# The S-matrix Kohn formula, derived twice

The Kohn formula builds the scattering matrix from integrals of $H-E$ over a finite set of functions. We derive it first from a stationary functional and then from a Green function. At each **Predict**, work out the answer before reading on.

## 1. The problem and the formula

### A two-channel model

Consider the collinear exchange $\mathrm{H}_a+\mathrm{H}_b\mathrm{H}_c\to\mathrm{H}_a\mathrm{H}_b+\mathrm{H}_c$ with labelled nuclei. The model has three premises:

- The motion follows one reaction coordinate $x$, with the constant mass $\mu=2m_{\mathrm H}/3$, the reduced mass of atom and molecule.
- The vibration across the path stays in its ground state, and its energy is included in a real, smooth potential $V(x)$.
- The potential and its derivatives decay exponentially at both ends of the path.

Channel 1 holds the reactants, at $x\to-\infty$, and channel 2 holds the products, at $x\to+\infty$. For a collision energy $E>0$ define

$$L=H-E=-\frac{\hbar^2}{2\mu}\frac{d^2}{dx^2}+V(x)-E,\qquad k=\frac{\sqrt{2\mu E}}{\hbar},\qquad v=\frac{\hbar k}{\mu}.$$

Each channel has an outward coordinate, $r_1=-x$ and $r_2=x$. Choose a real, smooth switching function $f(r)$ that tends exponentially to 1 as $r\to+\infty$ and to 0 as $r\to-\infty$, with exponentially decaying derivatives. For $\alpha=1,2$ set

$$u_{0,\alpha}=v^{-1/2}f(r_\alpha)\,e^{-ikr_\alpha},\qquad u_{1,\alpha}=u_{0,\alpha}^{*}.$$

With the time factor $e^{-iEt/\hbar}$, the first function is an incoming wave of unit flux in channel $\alpha$, and the second is an outgoing wave. Collect them in rows, $u_0=(u_{0,1},u_{0,2})$ and $u_1=u_0^*$. Call a smooth function *localized* if it and its derivatives decay exponentially at both ends.

The scattering solutions $\psi=(\psi_1,\psi_2)$ obey $L\psi=0$ and

$$\psi=-u_0+u_1\mathcal S+\text{localized}. \tag{1}$$

This defines the true scattering matrix $\mathcal S$. Its element $\mathcal S_{\beta\alpha}$ is the amplitude for entering in channel $\alpha$ and leaving in channel $\beta$, so the reaction probability is $|\mathcal S_{21}|^2$. With the minus sign in (1), free motion has $\mathcal S_{21}=-1$.

### Trial function and matrix elements

Take $N$ real, localized, linearly independent functions $\phi=(\phi_1,\dots,\phi_N)$. The trial row is

$$\psi_t=-u_0+u_1S_t+\phi\,c, \tag{2}$$

with a complex $2\times2$ matrix $S_t$ and a complex $N\times2$ matrix $c$. For two rows of functions define the matrix

$$(p|q)=\int_{-\infty}^{\infty}p^{T}q\,dx.$$

This bracket contains **no complex conjugation**. A star denotes conjugation, $T$ the transpose, a dagger both together, and $I$ a unit matrix. We need four matrices:

$$M_{00}=(u_0|Lu_0),\quad M_{10}=(u_1|Lu_0),\quad M_0=(\phi|Lu_0),\quad M=(\phi|L\phi).$$

The first two are $2\times2$, the third is $N\times2$, and the last is $N\times N$ and real.

> **Predict.** The function $u_0$ does not decay. Why do $M_{00}$ and $M_{10}$ converge?

The kinetic energy of the plane wave cancels $E$. Each remaining term of $Lu_0$ contains $V$, $f'$ or $f''$, so $Lu_0$ is localized.

### The formula to be derived

Define

$$B=M_{00}-M_0^{T}M^{-1}M_0,\qquad C=M_{10}-(M_0^{*})^{T}M^{-1}M_0. \tag{3}$$

When $M$ and $B$ are invertible, the Kohn approximation to $\mathcal S$ is

$$\boxed{S=\frac{i}{\hbar}\left[B-C^{T}(B^{*})^{-1}C\right].} \tag{4}$$

### Integration by parts

Both derivations move $L$ across the bracket. Let $p=u_0p_-+u_1p_++\text{localized}$, where the constant matrices $p_-$ and $p_+$ hold the incoming and outgoing amplitudes, and write $q$ likewise. Two integrations by parts give

$$(p|Lq)-(Lp|q)=-\frac{\hbar^2}{2\mu}\Big[p^{T}q'-p'^{T}q\Big]_{-\infty}^{\infty}.$$

> **Predict.** Which pairs of waves survive at the ends: two outgoing waves, two incoming waves, or one of each?

One of each survives. At the left end, the minus sign of the lower limit turns $d/dx$ into $d/dr_1$, so both ends have the same form in their outward coordinates. Two waves travelling the same way are proportional and have zero Wronskian. An incoming wave followed by an outgoing one has the Wronskian $2ik/v=2i\mu/\hbar$. Therefore

$$(p|Lq)-(Lp|q)=-i\hbar\left(p_-^{T}q_+-p_+^{T}q_-\right). \tag{5}$$

The right side vanishes if either row is localized, if both are purely incoming, or if both are purely outgoing. Hence $M$, $M_{00}$ and $B$ are symmetric, and

$$(u_1|Lu_1)=M_{00}^{*},\qquad(\phi|Lu_1)=M_0^{*},\qquad(u_1|L\phi)=M_0^{\dagger}.$$

For $p=u_0$ and $q=u_1$ the surface term remains:

$$(u_0|Lu_1)=M_{10}^{*}=M_{10}^{T}-i\hbar I. \tag{6}$$

## 2. First derivation: a stationary functional

### Step 1. Cancel the first-order error

Write $\psi_t=\psi+\eta$. The rows (1) and (2) have the same incoming part, so the error $\eta$ is purely outgoing, with $\eta_-=0$ and $\eta_+=S_t-\mathcal S$. Since $L\psi=0$,

$$(\psi_t|L\psi_t)=(\psi|L\eta)+(\eta|L\eta).$$

> **Predict.** Does the term linear in $\eta$ vanish because $\psi$ solves the Schrödinger equation?

Moving $L$ onto $\psi$ leaves a surface term. Equation (5), with $\psi_-=-I$, gives

$$(\psi|L\eta)=i\hbar\,(S_t-\mathcal S).$$

The linear term is thus proportional to the error in $S_t$. Multiplied by $i/\hbar$ it becomes $\mathcal S-S_t$, which cancels that error. We therefore define

$$J=S_t+\frac{i}{\hbar}(\psi_t|L\psi_t) \tag{7}$$

and obtain the Kato identity

$$J=\mathcal S+\frac{i}{\hbar}(\eta|L\eta). \tag{8}$$

The functional $J$ can be evaluated without knowing $\psi$. It equals $\mathcal S$ at $\psi_t=\psi$, and its error is quadratic in $\eta$. The Kohn prescription is to choose $S_t$ and $c$ so that $J$ is also stationary within the trial family (2).

### Step 2. Write the functional in the coefficients

Introduce $m=M_0-M_0^{*}S_t$, so that $(\phi|L[-u_0+u_1S_t])=-m$. Inserting (2) gives

$$\begin{aligned}(\psi_t|L\psi_t)={}&M_{00}-(u_0|Lu_1)S_t-S_t^{T}M_{10}+S_t^{T}M_{00}^{*}S_t\\&+c^{T}Mc-c^{T}m-m^{T}c.\end{aligned}$$

> **Predict.** The definition (7) begins with a bare $S_t$, but (4) has no such term. What removes it?

The surface term in (6) removes it. That term adds $i\hbar S_t$ to the expansion above, and $(i/\hbar)(i\hbar S_t)=-S_t$. What remains is

$$\begin{aligned}\frac{\hbar}{i}J={}&M_{00}-M_{10}^{T}S_t-S_t^{T}M_{10}+S_t^{T}M_{00}^{*}S_t\\&+c^{T}Mc-c^{T}m-m^{T}c.\end{aligned} \tag{9}$$

### Step 3. Make it stationary in the localized coefficients

For invertible $M$, complete the square in the second line of (9):

$$c^{T}Mc-c^{T}m-m^{T}c=(c-M^{-1}m)^{T}M\,(c-M^{-1}m)-m^{T}M^{-1}m.$$

The first variation vanishes at $c=M^{-1}m$. The term left over is minus

$$\begin{aligned}m^{T}M^{-1}m={}&M_0^{T}M^{-1}M_0-M_0^{T}M^{-1}M_0^{*}S_t\\&-S_t^{T}M_0^{\dagger}M^{-1}M_0+S_t^{T}M_0^{\dagger}M^{-1}M_0^{*}S_t.\end{aligned}$$

> **Predict.** Pair these four terms with the four terms in the first line of (9). Which matrices appear?

The constant terms combine to $B$, and the linear terms to $C^T$ and $C$. Because $M$ is real, the quadratic terms combine to $B^*$. Thus

$$\frac{\hbar}{i}J=B-C^{T}S_t-S_t^{T}C+S_t^{T}B^{*}S_t.$$

### Step 4. Make it stationary in the outgoing amplitudes

For invertible $B$, define

$$\bar S_t=(B^{*})^{-1}C. \tag{10}$$

Since $B^*$ is symmetric, a second completion of the square gives

$$\frac{\hbar}{i}J=(S_t-\bar S_t)^{T}B^{*}(S_t-\bar S_t)+B-C^{T}(B^{*})^{-1}C.$$

All four elements of $J$ are stationary at $S_t=\bar S_t$. There the square vanishes, and the value of $J$ is (4). This completes the first derivation.

> **Predict.** We now have two estimates of $\mathcal S$, the coefficient $\bar S_t$ and the stationary value $S$. Which has the quadratic error?

The stationary value has it, by (8). The error of the coefficient is $\eta_+$, which is linear in $\eta$.

## 3. Second derivation: the outgoing Green function

This route varies no functional. It turns the scattering problem into an equation with a source, expresses $\mathcal S$ through the response to that source, and solves for the response by projection.

### Step 1. Turn the incoming wave into a source

Define $\chi=\psi+u_0$ and $\sigma=Lu_0$. From (1) and $L\psi=0$,

$$L\chi=\sigma,\qquad\chi=u_1\mathcal S+\text{localized}. \tag{11}$$

The source $\sigma$ is known and localized, and the response $\chi$ is purely outgoing. We seek a kernel $g(x,x')$ that obeys $Lg=\delta(x-x')$ and is outgoing in $x$ at both ends.

> **Predict.** For $x>x'$ the kernel must solve the homogeneous equation and be outgoing on the right. Is it proportional to $\psi_1$ or to $\psi_2$?

It is proportional to $\psi_1$, whose incoming wave is on the left. For $x<x'$ it is proportional to $\psi_2$. Continuity at $x=x'$ then requires $g=A\,\psi_2(x_<)\psi_1(x_>)$, where $x_<$ and $x_>$ are the smaller and the larger of $x$ and $x'$.

### Step 2. Fix the constant

Integrating $Lg=\delta(x-x')$ across $x'$ gives

$$-\frac{\hbar^2}{2\mu}AW=1,\qquad W=\psi_2\psi_1'-\psi_2'\psi_1.$$

The Wronskian $W$ of two solutions is constant. On the far right, $\psi_1\to\mathcal S_{21}v^{-1/2}e^{ikx}$ and $\psi_2\to v^{-1/2}(-e^{-ikx}+\mathcal S_{22}e^{ikx})$, which gives $W=-2i\mu\mathcal S_{21}/\hbar$. The same evaluation on the far left gives $W=-2i\mu\mathcal S_{12}/\hbar$. The two transmission amplitudes are therefore equal, and we call them $\tau$.

For an exponentially decaying potential, a solution is fixed by its asymptotic form at one end. If $\tau$ were zero, $\psi_1$ would vanish identically, contrary to (1). Hence $\tau\neq0$ and

$$g(x,x')=-\frac{i}{\hbar\tau}\,\psi_2(x_<)\,\psi_1(x_>). \tag{12}$$

This kernel is bounded and symmetric in $x$ and $x'$. A homogeneous solution that is outgoing at both ends would be a multiple of both $\psi_1$ and $\psi_2$, and so is zero because $W\neq0$. The solution of (11) is therefore unique:

$$\chi(x)=\int_{-\infty}^{\infty} g(x,x')\,\sigma(x')\,dx'.$$

### Step 3. Read off the outgoing amplitudes

> **Predict.** Let $x\to+\infty$ in this integral. What happens to the factor $1/\tau$?

It cancels. The localized source confines $x'$ to the left of $x$, so $\psi_1(x)\to\tau u_{1,2}(x)$ comes outside the integral. The two ends give

$$\chi\to-\frac{i}{\hbar}\,u_{1,2}\,(\psi_2|\sigma)\quad(x\to+\infty),\qquad\chi\to-\frac{i}{\hbar}\,u_{1,1}\,(\psi_1|\sigma)\quad(x\to-\infty).$$

Comparison with (11) shows that $\mathcal S=-(i/\hbar)(\psi|\sigma)$. Now insert $\psi=\chi-u_0$ and use $(u_0|\sigma)=M_{00}$. The symmetry of $g$ gives $(\chi|\sigma)=(\sigma|\chi)$, so

$$\mathcal S=\frac{i}{\hbar}\left[M_{00}-(\sigma|\chi)\right]. \tag{13}$$

Up to this point no approximation has been made within the model. The unknown response enters (13) through its overlap with the localized source.

### Step 4. Solve for the response by projection

> **Predict.** Which of $u_0$, $u_1$ and $\phi$ belong in an expansion of $\chi$?

By (11), the response needs $u_1$ for its tails and $\phi$ for its localized part, and it contains no incoming wave. Form the row $w=(u_1,\phi)$ of $N+2$ functions and approximate $\chi$ by $\chi_N=wz$.

We fix the coefficients $z$ by the Galerkin condition $(w|L\chi_N-\sigma)=0$, in the unconjugated bracket. It reads $Kz=b$, with

$$K=(w|Lw)=\begin{pmatrix}M_{00}^{*}&M_0^{\dagger}\\M_0^{*}&M\end{pmatrix},\qquad b=(w|\sigma)=\begin{pmatrix}M_{10}\\M_0\end{pmatrix}.$$

The matrix $K$ is complex and symmetric. If it is invertible, then $(\sigma|\chi_N)=b^{T}K^{-1}b$. Replacing $\chi$ by $\chi_N$ in (13) gives

$$S=\frac{i}{\hbar}\left[M_{00}-b^{T}K^{-1}b\right]. \tag{14}$$

### Step 5. Eliminate the real block

> **Predict.** What is the Schur complement of $M$ in $K$?

It is $M_{00}^{*}-M_0^{\dagger}M^{-1}M_0^{*}$, which is $B^*$. For invertible $M$, multiplication confirms the factorization

$$K=U^{T}\begin{pmatrix}B^{*}&0\\0&M\end{pmatrix}U,\qquad U=\begin{pmatrix}I&0\\M^{-1}M_0^{*}&I\end{pmatrix}. \tag{15}$$

The inverse of $U$ follows by reversing the sign of its lower left block. Therefore

$$(U^{T})^{-1}b=\begin{pmatrix}M_{10}-M_0^{\dagger}M^{-1}M_0\\M_0\end{pmatrix}=\begin{pmatrix}C\\M_0\end{pmatrix},$$

and

$$b^{T}K^{-1}b=C^{T}(B^{*})^{-1}C+M_0^{T}M^{-1}M_0.$$

In (14) the last term combines with $M_{00}$ to form $B$, and the result is (4). This completes the second derivation.

### Step 6. Find the error on this route

Let $e=\chi-\chi_N$. Equations (13) and (14) give $S-\mathcal S=(i/\hbar)(\sigma|e)$.

> **Predict.** This error looks linear in $e$. Can it agree with the quadratic error in (8)?

It can. Both $\chi$ and $e$ are purely outgoing, so (5) gives $(\sigma|e)=(L\chi|e)=(\chi|Le)$. The Galerkin condition says $(w|Le)=0$, and hence $(\chi_N|Le)=0$. Subtracting this zero leaves

$$S-\mathcal S=\frac{i}{\hbar}(e|Le),$$

which is (8) with $\eta=-e$.

## 4. Three consequences

### Symmetry

The matrix $B$ is symmetric, and so is $(B^*)^{-1}$. Transposing (4) therefore gives $S^{T}=S$. The forward and reverse reaction amplitudes agree for each basis in which the formula is defined, whatever its size.

### Singularities

Hold $f$ and $\phi$ fixed and scan the energy. The real determinant $\det M$ vanishes at each eigenvalue of $H$ in the basis $\phi$, and there the inverse in (3) does not exist.

> **Predict.** Must $S$ diverge at those energies?

It need not, because (14) contains $K^{-1}$ and no $M^{-1}$. The elements of $K$, $b$ and $M_{00}$ are continuous for $E>0$, so $S$ can diverge only where $\det K=0$. Since $\det U=1$, the factorization (15) gives

$$\det K=\det M\,(\det B)^{*}.$$

At a zero of $\det M$ with $\det K\neq0$, the singularity of (4) is removable and (14) supplies the value. At positive energies with $\det M\neq0$, **$S$ can be singular only if the complex number $\det B$ vanishes**. That requires the two real equations $\operatorname{Re}\det B=0$ and $\operatorname{Im}\det B=0$ to hold at the same real energy.

### Flux

> **Predict.** Does a finite basis give a unitary $S$? If it does not, can the probabilities add up to less than one?

The matrix $M_0^{\dagger}M^{-1}M_0$ is Hermitian, so (6) carries over to $C$:

$$C^{*}=C^{T}-i\hbar I,\qquad C^{\dagger}=C-i\hbar I.$$

Let $\Delta=S-\bar S_t$. The first relation, with (4) and (10), gives $\Delta=(i/\hbar)(B-C^{*}\bar S_t)$. The adjoint of (10) gives $\bar S_t^{\dagger}B=C^{\dagger}$, and so

$$\bar S_t^{\dagger}\Delta=\frac{i}{\hbar}\left(C^{\dagger}-\bar S_t^{\dagger}C^{*}\bar S_t\right).$$

Add the adjoint of this equation and use both relations for $C$. The sum is $\bar S_t^{\dagger}\Delta+\Delta^{\dagger}\bar S_t=I-\bar S_t^{\dagger}\bar S_t$. Expanding $S^\dagger S$ with $S=\bar S_t+\Delta$ now yields

$$S^{\dagger}S=I+\Delta^{\dagger}\Delta. \tag{16}$$

The diagonal elements of $\Delta^\dagger\Delta$ are sums of squared moduli, so the probabilities for each entrance channel add up to at least one. The matrix $S$ is unitary precisely when it coincides with $\bar S_t$.

## 5. The model in numbers

Take $V=V_0\operatorname{sech}^2(x/a)$ with an assumed height $V_0$ of 0.4 eV and an assumed width $a$ of 0.3 Å. The hydrogen mass is given as 1.008 amu. The results below belong to this model barrier.

The energy scale $\varepsilon=\hbar^2/(2\mu a^2)$ is 34.6 meV, and the barrier strength $\lambda=V_0/\varepsilon$ is 11.6. Write $\kappa=ka$ and $\nu=\sqrt{\lambda-1/4}$.

### The true matrix

With $y=x/a$ and $\xi=(1-\tanh y)/2$, the substitution $e^{i\kappa y}F(\xi)$ turns the Schrödinger equation into

$$\xi(1-\xi)F''+(1-i\kappa-2\xi)F'-\lambda F=0.$$

The solution $F={}_2F_1(\tfrac12+i\nu,\tfrac12-i\nu;1-i\kappa;\xi)$ gives a purely outgoing wave on the right. Gauss's connection formula at $\xi\to1$ supplies the incoming and reflected amplitudes on the left. In the convention (1),

$$\mathcal S_{21}=-\frac{\Gamma(\tfrac12+i\nu-i\kappa)\,\Gamma(\tfrac12-i\nu-i\kappa)}{\Gamma(-i\kappa)\,\Gamma(1-i\kappa)},\qquad\mathcal S_{11}=-i\,\frac{\cosh\pi\nu}{\sinh\pi\kappa}\,\mathcal S_{21}.$$

The mirror symmetry of the barrier gives $\mathcal S_{22}=\mathcal S_{11}$.

### The Kohn matrix

Choose $f(r)=\tfrac12[1+\tanh(r/a)]$. With $\rho=r_\alpha/a$, differentiation gives the source

$$Lu_{0,\alpha}=\varepsilon v^{-1/2}\operatorname{sech}^2\rho\left[\tanh\rho+i\kappa+\frac{\lambda}{2}(1+\tanh\rho)\right]e^{-i\kappa\rho}.$$

For the localized basis take $\phi_j=\exp[-(x-x_j)^2/\ell^2]$, with an assumed width $\ell$ of 0.15 Å. The centres lie symmetrically about $x=0$, at an assumed spacing of 0.1 Å. The integrals are summed on a uniform grid in $y$ with step 0.2, out to a distance of 11 on each side.

Errors are measured by $\lVert X\rVert=\sqrt{\operatorname{tr}X^\dagger X}$. With $N=25$, formula (4) gives the following reaction probabilities.

| $E$ (eV) | Kohn $\lvert S_{21}\rvert^2$ | True $\lvert\mathcal S_{21}\rvert^2$ | $\lVert S-\mathcal S\rVert$ |
|---|---|---|---|
| 0.2 | 0.002402 | 0.002402 | 2.8 × 10⁻⁷ |
| 0.3 | 0.06712 | 0.06712 | 1.6 × 10⁻⁷ |
| 0.4 | 0.5578 | 0.5578 | 8.8 × 10⁻⁷ |
| 0.6 | 0.9935 | 0.9935 | 8.0 × 10⁻⁶ |

> **Predict.** Fix the energy at 0.4 eV and enlarge the basis by adding Gaussians at both ends. Which of $\bar S_t$ and $S$ ends up closer to $\mathcal S$, and what is the sign of the flux error?

| $N$ | $\lVert\bar S_t-\mathcal S\rVert$ | $\lVert S-\mathcal S\rVert$ | $\lvert S_{11}\rvert^2+\lvert S_{21}\rvert^2-1$ |
|---|---|---|---|
| 9 | 0.13 | 0.0086 | 0.0084 |
| 17 | 0.012 | 6.0 × 10⁻⁵ | 6.7 × 10⁻⁵ |
| 25 | 5.5 × 10⁻⁴ | 8.8 × 10⁻⁷ | 1.5 × 10⁻⁷ |

In the largest basis the stationary value is more than five times closer than the coefficient. The flux error is positive in each row, in agreement with (16).

The seventh eigenvalue of $H$ in the basis of 25 Gaussians lies at 0.312 eV, so $M$ is singular at that energy. Equation (14) there gives a reaction probability of 0.09500, against the true value 0.09500. This zero of $\det M$ produces no pole in $S$.

The true reaction probability $|\mathcal S_{21}|^2$ climbs almost exponentially with energy in the tunnelling region and levels off toward one above the barrier top, as the figure shows for $V_0=$ 0.4 eV and $a=$ 0.3 Å. The four Kohn values from (4), with $N=25$, lie on this curve below, at and above the top. So does the value from (14) at 0.312 eV, where $M$ has no inverse.

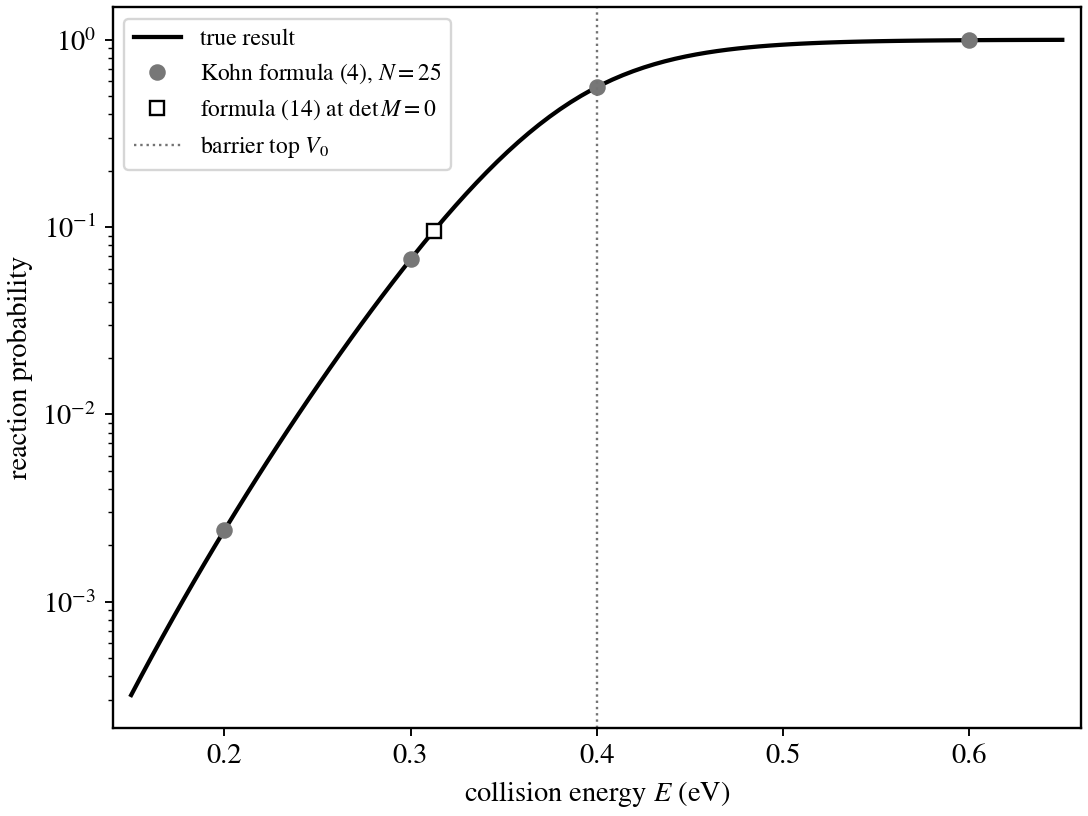

## 6. What each route assumes

> **Predict.** Which route needed an explicit Green function, and which needed a principle for choosing the coefficients?

**Both routes** assume a real potential that decays exponentially and a real energy $E>0$. They use waves of unit flux with $u_1=u_0^*$, a real localized basis, and the unconjugated bracket. The unit flux fixes the factor $i/\hbar$. The reality of $H$ and $\phi$ makes the outgoing block the conjugate of $B$. The form (4) needs invertible $M$ and $B$, which are premises of both routes.

**The stationary route** assumes that the trial function has the same incoming amplitude as the true solution, so that the error is purely outgoing. Its principle for choosing the coefficients is stationarity of $J$. It uses the Hamiltonian through its reality, the existence of the solutions (1), and the surface identity (5). The argument therefore holds for any number of open channels for which these three premises hold. Stationarity supplies no upper or lower bound, because replacing $\eta$ by $i\eta$ reverses the sign of the error in (8).

**The Green-function route** assumes an outgoing inverse of $L$ with a symmetric kernel. We constructed it for the model from two solutions of a second-order equation with nonzero Wronskian. Its principle for choosing the coefficients is the Galerkin condition, with the same functions $w$ used for expansion and for testing. That choice makes $(\chi_N|Le)$ vanish, so the quadratic error is a consequence on this route. The intermediate result (14) needs an invertible $K$ and no inverse of $M$, and so it extends (4) to the zeros of $\det M$ at which $\det K\neq0$.